# Scrubbing a DRAM: what moves the uncorrectable-error rate?

**Student:** I have a DRAM with $2^{30}$ data bits at sea level, stored in words of 72 bits and scrubbed once a day. Each word can have one wrong bit corrected. I want to change one thing at a time: scrub hourly, move the memory to high altitude, or use wider words. Which way does the rate of uncorrectable words go, and by how much?

**Lecturer:** First the premises. Each word holds 64 data bits and 8 check bits, so there are $M$ = 1.68 × 10⁷ words of $n$ = 72 bits. Each correct bit is upset independently at rate $\lambda$, and a wrong bit stays wrong until the scrub. Between scrubs nothing is rewritten. Each scrub, at interval $T$, leaves every word correct; a word with two or more wrong bits is restored from a good copy. For $\lambda$ at sea level I take an assumed 3 × 10⁻¹⁶ per second per bit.

**Student:** And the rate of uncorrectable words?

**Lecturer:** Follow one word. It gains its first error at rate $n\lambda$. For $n\lambda T\ll1$ that error falls uniformly within the interval, so on average $T/2$ remains until the scrub. During that time the other $n-1$ bits can supply the second error, each at rate $\lambda$. Hence, to leading order,

$$R = M\cdot n\lambda\cdot (n-1)\lambda\cdot\frac{T}{2}=\frac{M\,n(n-1)\,\lambda^2T}{2}.$$

**Student:** "To leading order" could hide a lot. How far off is it?

**Lecturer:** Let $x=\lambda T$. A bit is wrong at the scrub with probability $q=1-e^{-x}\le x$. Let $P$ be the probability that at least two bits of a word are wrong. There are $n(n-1)/2$ pairs, and each pair is wrong with probability $q^2$, so

$$P\le \frac{n(n-1)}{2}\,x^2 .$$

For a lower bound, keep the case of exactly two wrong bits. With $q\ge x(1-x/2)$ and $(1-q)^{n-2}=e^{-(n-2)x}\ge 1-(n-2)x$, for $nx<1$,

$$P\ge \frac{n(n-1)}{2}\,x^2(1-x)\bigl[1-(n-2)x\bigr]\ge\frac{n(n-1)}{2}\,x^2(1-nx).$$

Since $R=MP/T$, the formula is high by at most the fraction $n\lambda T$ of its own value. Here that fraction is 1.87 × 10⁻⁹.

**Student:** Then give me the starting point.

**Lecturer:** In a year of 365 days, the model gives 1.05 × 10⁻⁸ uncorrectable words. A clean array gains single errors at rate $Mn\lambda$, which is 11.4 per year. The two rates respond differently to your changes, so keep them apart.

## Change 1: scrub every hour

**Student:** The chance of a double error in an interval goes as $T^2$. An hour is 24 times shorter than a day, so I expect the rate to fall by a factor of 576.

**Lecturer:** That is the fall in probability *per interval*. How many intervals are there in a day now?

**Student:** 24 instead of one. So one factor of $T$ comes back, and the rate falls by 24.

**Lecturer:** Yes. In the two-step picture, the first errors arrive as often as before, but each waits a shorter time for a partner. Scrubbing shortens the wait; it does not prevent the first error.

## Change 2: move to high altitude

**Lecturer:** Keep the daily scrub. Assume that the particle flux rises by a factor of 10 and that $\lambda$ is proportional to it. What happens?

**Student:** There are 10 times as many upsets, so 10 times as many uncorrectable words.

**Lecturer:** The first error does become 10 times as frequent. What about the second?

**Student:** It comes 10 times as fast while the first one waits. So the rate rises by 100. But what if some upsets have a source that does not follow altitude?

**Lecturer:** Then split $\lambda$ before squaring. Let a share $s$ of the sea-level rate follow the flux, which rises by a factor $f$. The upset rate is multiplied by $1-s+sf$, and therefore

$$\frac{R'}{R}=(1-s+sf)^2 .$$

For an assumed share $s$ = 0.5, $\lambda$ rises by 5.5 and $R$ by 30.25. Squaring the two parts separately would lose the words in which one error comes from each source.

## Change 3: use wider words

**Student:** Back to sea level and the daily scrub. I put 128 data bits in each word. There are half as many words, so there are fewer places for a failure.

**Lecturer:** Count the bits first. A Hamming code with $r$ check bits corrects one error in $k$ data bits if $2^r\ge k+r+1$. For 64 data bits this needs $r=7$, and for 128 it needs $r=8$. One overall parity bit, which lets double errors be detected, brings the words to 72 and 137 bits. Now use the two-step picture.

**Student:** First errors arrive at rate $Mn\lambda$. The total number of bits changes by a factor of 0.951, so that rate drops slightly. But each first error now has 136 possible partners instead of 71. The rate goes up, by a little less than two.

**Lecturer:** The product is

$$\frac{R'}{R}=\frac{M'n'(n'-1)}{M\,n(n-1)},$$

which equals 1.82. Halving the number of words does not compensate for the larger number of pairs in each.

## The calculation

**Student:** All these factors came from the approximate formula. Can we check them without it?

**Lecturer:** Sum the binomial probabilities for two up to $n$ wrong bits:

$$R=\frac{M}{T}\sum_{j=2}^{n}\binom{n}{j}q^j(1-q)^{n-j},\qquad q=1-e^{-\lambda T}.$$

This sum gives the following values for the model memory:

| Condition | Uncorrectable words per year | Relative to start |
|---|---:|---:|
| Sea level, daily scrub, 72-bit words | 1.05 × 10⁻⁸ | 1 |
| Hourly scrub | 4.38 × 10⁻¹⁰ | 0.0417 |
| High altitude, all upsets follow flux | 1.05 × 10⁻⁶ | 100 |
| High altitude, share 0.5 follows flux | 3.18 × 10⁻⁷ | 30.25 |
| 137-bit words | 1.92 × 10⁻⁸ | 1.82 |

The signs and sizes agree with the reasoning. The largest $n\lambda T$ in the table is 1.87 × 10⁻⁸, so the error bound covers every row.

## Can scrubbing undo the move?

**Student:** At altitude, with all upsets following the flux, I would scrub 10 times as often. That should restore the original rate.

**Lecturer:** Test it against $\lambda^2T$.

**Student:** $\lambda^2$ is up by 100 and $T$ is down by 10. I am still worse off by a factor of 10. To cancel the move I need

$$T'=\frac{T}{f^2},$$

which is 864 seconds.

**Lecturer:** And the cost follows from the same ratio: the scrubber must visit 1.94 × 10⁴ words per second instead of 194. The uncorrectable rate is then back at its sea-level value, while single errors still arrive 10 times as often.

How far must the scrub interval shrink at altitude before the uncorrectable rate is back at its starting value? The plot shows $R$ against $T$ for the 72-bit words, with $\lambda$ = 3 × 10⁻¹⁶ per second per bit at sea level and 10 times that at altitude. The altitude line comes down to the rate of the daily scrub at sea level only at $T'$ = 864 seconds.

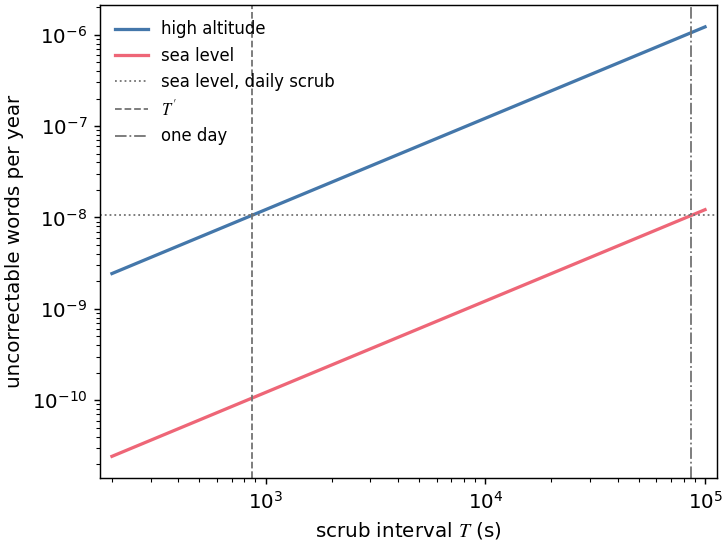

